# Backscattering Raman shift and the sum of in-plane stresses on Si(001)

A silicon layer with a (001) surface carries in-plane normal stresses $\sigma_x$, $\sigma_y$ and an in-plane shear stress $\tau$. The Raman line seen in normal backscattering has one frequency, so it gives one number. This guide derives which combination of the three stresses that number measures. At each **Predict** prompt, stop and write down your answer before reading on.

## 1. Premises and conventions

- The axes are $x=[100]$, $y=[010]$ and $z=[001]$, with $z$ along the surface normal. Tension is positive. Strains $\varepsilon_{ij}$ are tensor components, so $\varepsilon_{xy}$ is half the engineering shear strain.
- The layer is in plane stress, $\sigma_{zz}=\sigma_{xz}=\sigma_{yz}=0$, and the stress is uniform over the probed volume.
- Elasticity is linear, with cubic compliances $S_{11}$, $S_{12}$, $S_{44}$.
- The phonon is the zone-centre optical mode, treated as harmonic. Its unstrained angular frequency is $\omega_0$, and its wavevector is set to zero.
- The squared frequencies are expanded to first order in strain.
- Light enters and leaves along $z$, so both polarizations lie in the $xy$ plane. The Raman amplitude is set by the derivative of the susceptibility $\chi$ with respect to the phonon displacement.

## 2. How strain enters the phonon problem

The diamond structure has two atoms per primitive cell. At zero wavevector, the optical motion is described by their relative displacement $\mathbf u$ from equilibrium:

$$\ddot u_i=-\sum_j K_{ij}u_j .$$

The matrix $K$ is symmetric because it consists of second derivatives of the energy divided by the reduced mass. Its eigenvalues are the squared frequencies.

No macroscopic electric field has to be added. The inversion centre midway between two bonded atoms survives a homogeneous strain. Inversion exchanges the two atoms and reverses their displacements, so $\mathbf u$ is even. An electric dipole is odd, so $\mathbf u$ produces none to first order.

To first order in strain,

$$K_{ij}=\omega_0^2\,\delta_{ij}+\sum_{kl}K_{ijkl}\,\varepsilon_{kl}.$$

The first term is a multiple of the unit matrix. Half-turns about the cube axes remove its off-diagonal elements, and the threefold rotation about $[111]$ makes its diagonal elements equal.

> **Predict.** How many independent constants does cubic symmetry leave in $K_{ijkl}$?

Three. The argument uses operations that keep an atom fixed and map each sublattice onto itself, so $\mathbf u$ transforms as an ordinary vector.

1. A half-turn about $x$ reverses $y$ and $z$. A coefficient survives if the labels $y$ and $z$ together occur an even number of times. There are four labels in all, so $x$ also occurs an even number of times. The half-turns about $y$ and $z$ give the same condition for the other labels. The survivors are of the types $K_{xxxx}$, $K_{xxyy}$ and $K_{xyxy}$.
2. The threefold rotation about $[111]$ permutes $x$, $y$, $z$ cyclically, and the mirror that exchanges $x$ and $y$ supplies the remaining permutations. All coefficients of one type are therefore equal.

Define $p=K_{xxxx}$, $q=K_{xxyy}$ and $r=K_{xyxy}$. These phonon deformation constants have the unit of a squared frequency. Then

$$K_{xx}=\omega_0^2+p\,\varepsilon_{xx}+q(\varepsilon_{yy}+\varepsilon_{zz}),\qquad K_{xy}=2r\,\varepsilon_{xy},$$

and the other elements follow by permuting the labels. The factor 2 arises because the sum over $kl$ contains both $\varepsilon_{xy}$ and $\varepsilon_{yx}$.

The two sublattices may also shift relative to each other when the crystal is strained. This internal displacement is linear in strain, and $K$ is evaluated at the new equilibrium. Its effect is therefore already contained in $p$, $q$ and $r$.

## 3. From stress to strain

With the three out-of-plane stress components equal to zero, Hooke's law for a cubic crystal gives

$$\varepsilon_{xx}=S_{11}\sigma_x+S_{12}\sigma_y,\qquad \varepsilon_{yy}=S_{12}\sigma_x+S_{11}\sigma_y,$$

$$\varepsilon_{zz}=S_{12}(\sigma_x+\sigma_y),\qquad \varepsilon_{xy}=\tfrac12 S_{44}\tau,\qquad \varepsilon_{xz}=\varepsilon_{yz}=0 .$$

The last two strains vanish because each shear strain in cubic axes is proportional to its own shear stress.

> **Predict.** Which strain combinations depend on the stresses through $\sigma_x+\sigma_y$ alone?

One is $\varepsilon_{zz}$, as written above. Adding the first two equations gives another:

$$\varepsilon_{xx}+\varepsilon_{yy}=(S_{11}+S_{12})(\sigma_x+\sigma_y).$$

By contrast, subtraction gives $\varepsilon_{xx}-\varepsilon_{yy}=(S_{11}-S_{12})(\sigma_x-\sigma_y)$.

## 4. One mode separates from the other two

Since $\varepsilon_{xz}=\varepsilon_{yz}=0$, the elements $K_{xz}$ and $K_{yz}$ vanish:

$$K=\begin{pmatrix}K_{xx}&K_{xy}&0\\K_{xy}&K_{yy}&0\\0&0&K_{zz}\end{pmatrix}.$$

> **Predict.** Which vibration direction is an eigenvector whatever the values of $\sigma_x$, $\sigma_y$ and $\tau$?

The direction $z$. Its squared frequency is the element $K_{zz}$:

$$\omega_z^2=\omega_0^2+p\,\varepsilon_{zz}+q(\varepsilon_{xx}+\varepsilon_{yy}).$$

Both strain combinations are known from Section 3. Substitution gives

$$\omega_z^2-\omega_0^2=\left[p\,S_{12}+q(S_{11}+S_{12})\right](\sigma_x+\sigma_y).\tag{1}$$

The stress difference has cancelled, and the shear stress never entered $K_{zz}$.

The remaining $2\times2$ block shows where the missing information resides. Half the difference of its diagonal elements is $\tfrac12(p-q)(\varepsilon_{xx}-\varepsilon_{yy})$, and its off-diagonal element is $2r\varepsilon_{xy}=rS_{44}\tau$. Its eigenvalues are therefore

$$\omega_\pm^2=\omega_0^2+\tfrac12(p+q)(\varepsilon_{xx}+\varepsilon_{yy})+q\,\varepsilon_{zz}\pm\sqrt{\left[\tfrac12(p-q)(S_{11}-S_{12})(\sigma_x-\sigma_y)\right]^2+\left(rS_{44}\tau\right)^2}.$$

The stress difference and the shear stress split the two modes that vibrate in the plane. It remains to establish which of the three modes the light detects.

## 5. Which mode backscattering detects

Let $\mathbf e_i$ and $\mathbf e_s$ be the polarizations of the incident and scattered light. The amplitude for a phonon displacement $u_k$ is proportional to

$$\mathbf e_s\cdot\frac{\partial\chi}{\partial u_k}\,\mathbf e_i .$$

Both vectors lie in the plane, so the elements that matter are $\chi_{xx}$, $\chi_{yy}$, $\chi_{xy}$ and $\chi_{yx}$.

> **Predict.** A half-turn about $z$ reverses $x$ and $y$. What does it do to these four elements, and what does it do to $u_x$, $u_y$ and $u_z$?

The four elements are unchanged, because each carries two reversed labels. The displacements $u_x$ and $u_y$ change sign, while $u_z$ does not.

This half-turn remains a symmetry of the stressed crystal. The strain components that it would reverse are $\varepsilon_{xz}$ and $\varepsilon_{yz}$, and both are zero. The internal displacement, being linear in strain, has no $x$ or $y$ component for the same reason. An unchanged quantity cannot have a first derivative with respect to a displacement that the symmetry reverses. Hence

$$\frac{\partial\chi_{ab}}{\partial u_x}=\frac{\partial\chi_{ab}}{\partial u_y}=0\qquad\text{for } a,b\in\{x,y\}.$$

The two in-plane modes do not scatter in this geometry, even when stress has split them.

For $u_z$, first take the unstrained crystal. A half-turn about $x$ reverses $u_z$, $\chi_{xy}$ and $\chi_{yx}$ but leaves $\chi_{xx}$ and $\chi_{yy}$ unchanged. The derivatives of the latter two therefore vanish. The mirror exchanging $x$ and $y$ leaves $u_z$ unchanged and makes the other two derivatives equal. Call their common value $d$, with $d\neq0$ as a premise.

If the polarizations make angles $\theta_i$ and $\theta_s$ with $x$, the amplitude is

$$d\,(\cos\theta_s\sin\theta_i+\sin\theta_s\cos\theta_i)=d\,\sin(\theta_i+\theta_s).$$

Incident light along $[100]$ analysed along $[010]$ gives amplitude $d$. So do two polarizations along $[110]$, for which $\theta_i=\theta_s=\pi/4$. Strain may alter these amplitudes, but the eigenfrequency of the $z$ mode remains that of equation (1).

## 6. From squared frequency to line shift

Let $\Delta\omega=\omega_z-\omega_0$. Factoring the difference of squares gives

$$\omega_z^2-\omega_0^2=\Delta\omega\,(2\omega_0+\Delta\omega).$$

> **Predict.** Which part of the right-hand side belongs to a theory of first order in strain?

The part $2\omega_0\Delta\omega$. The shift is itself of first order in strain, so $(\Delta\omega)^2$ is of second order. Terms of that order were already dropped from $K$, and consistency requires dropping this one too. Equation (1) becomes

$$\boxed{\;\Delta\omega=\frac{p\,S_{12}+q(S_{11}+S_{12})}{2\omega_0}\,(\sigma_x+\sigma_y)\;}\tag{2}$$

> **Predict.** A strip has its edges along $[110]$ and $[1\bar10]$, and its normal stresses are stated along those edges. Must the formula be changed?

No. The sum $\sigma_x+\sigma_y$ is the trace of the in-plane stress tensor, and a rotation about $z$ preserves it. The normal stresses along any two perpendicular in-plane directions may be inserted. The compliances and the constants $p$, $q$ still refer to the cube axes.

A second consequence concerns pure in-plane shear. There $\sigma_x+\sigma_y=0$, so equation (2) gives no shift, however the shear is oriented in the plane.

## 7. Illustration: strained Si on a relaxed SiGe buffer

A coherent Si layer lies on a relaxed (001) SiGe buffer. Its Raman line is compared with that of unstressed Si at the same temperature. The made-up reading is a shift $\Delta\tilde\nu=$ −6.5 cm⁻¹, attributed entirely to strain in the layer.

**Inputs.** The compiled stiffnesses of Si are $C_{11}=$ 165.64 GPa and $C_{12}=$ 63.94 GPa (Oses 2018). The compiled optical phonon wavenumber is 517 cm⁻¹ (300 K, Ioffe Institute), taken here as the zone-centre value $\tilde\nu_0$. The deformation constants are assumed model parameters: $p/\omega_0^2=$ −1.8 and $q/\omega_0^2=$ −2.3.

**Compliances.** Inverting the normal-stress block of the cubic stiffness matrix gives

$$S_{11}=\frac{C_{11}+C_{12}}{(C_{11}-C_{12})(C_{11}+2C_{12})},\qquad S_{12}=\frac{-C_{12}}{(C_{11}-C_{12})(C_{11}+2C_{12})}.$$

The values are $S_{11}=$ 0.00769 GPa⁻¹ and $S_{12}=$ −0.00214 GPa⁻¹.

**Shift per unit stress.** Wavenumber is proportional to angular frequency, so $\Delta\tilde\nu/\tilde\nu_0=\Delta\omega/\omega_0$. Dividing equation (2) by $\omega_0$ gives

$$\Delta\tilde\nu=k\,(\sigma_x+\sigma_y),\qquad k=\frac{\tilde\nu_0}{2}\left[\frac{p}{\omega_0^2}S_{12}+\frac{q}{\omega_0^2}(S_{11}+S_{12})\right].$$

Here $k=$ −2.30 cm⁻¹/GPa.

> **Predict.** Is the layer in tension or compression?

In tension. The coefficient $k$ is negative, and so is the reading, so the stress sum is positive:

$$\sigma_x+\sigma_y=\frac{\Delta\tilde\nu}{k}.$$

The result is **$\sigma_x+\sigma_y=$ 2.82 GPa**. It rests on the assumed deformation constants and is therefore the model's value.

**What a further premise adds.** The reading does not separate the two stresses. For an unpatterned coherent layer, the relaxed cubic buffer imposes equal strains along $x$ and $y$ and no in-plane shear. By Section 3, equal strains mean equal stresses, so

$$\sigma_x=\sigma_y=\tfrac12\frac{\Delta\tilde\nu}{k}.$$

Each stress is 1.41 GPa. The in-plane strain is $(S_{11}+S_{12})\sigma_x=$ 0.783 %, and the strain along the normal is $S_{12}(\sigma_x+\sigma_y)=$ −0.605 %.

> **Predict.** Suppose that the same reading came from a narrow strip in which $\sigma_y=0$. What would $\sigma_x$ be?

It would be the whole sum, 2.82 GPa. The line position is the same in both cases. The layer's geometry, not the shift, supplies the division between $\sigma_x$ and $\sigma_y$.

The separation of the $z$ mode from the two in-plane modes in Section 4 is plotted here as first-order line shifts against $\sigma_x-\sigma_y$, with the sum held at 2.82 GPa, $\tau=0$ and the assumed deformation constants above. The detected $z$ mode stays at the reading from the equal-stress layer, at zero difference, to the strip and beyond. The two in-plane modes, which backscattering does not detect, move apart as the difference grows.

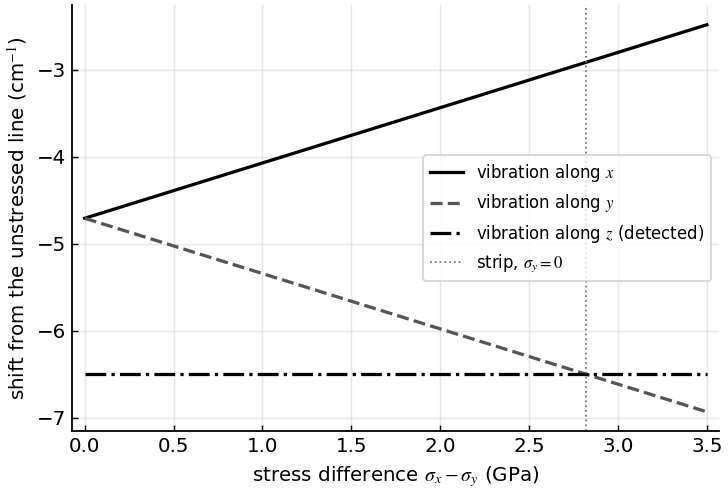

**Size of the dropped square.** Had $(\Delta\omega)^2$ been kept in Section 6 while $K$ stayed linear in strain, the inferred sum would be multiplied by $1+\Delta\tilde\nu/(2\tilde\nu_0)=$ 0.9937. This factor measures the linearization of the square root alone, since the second-order terms of $K$ are not part of the model.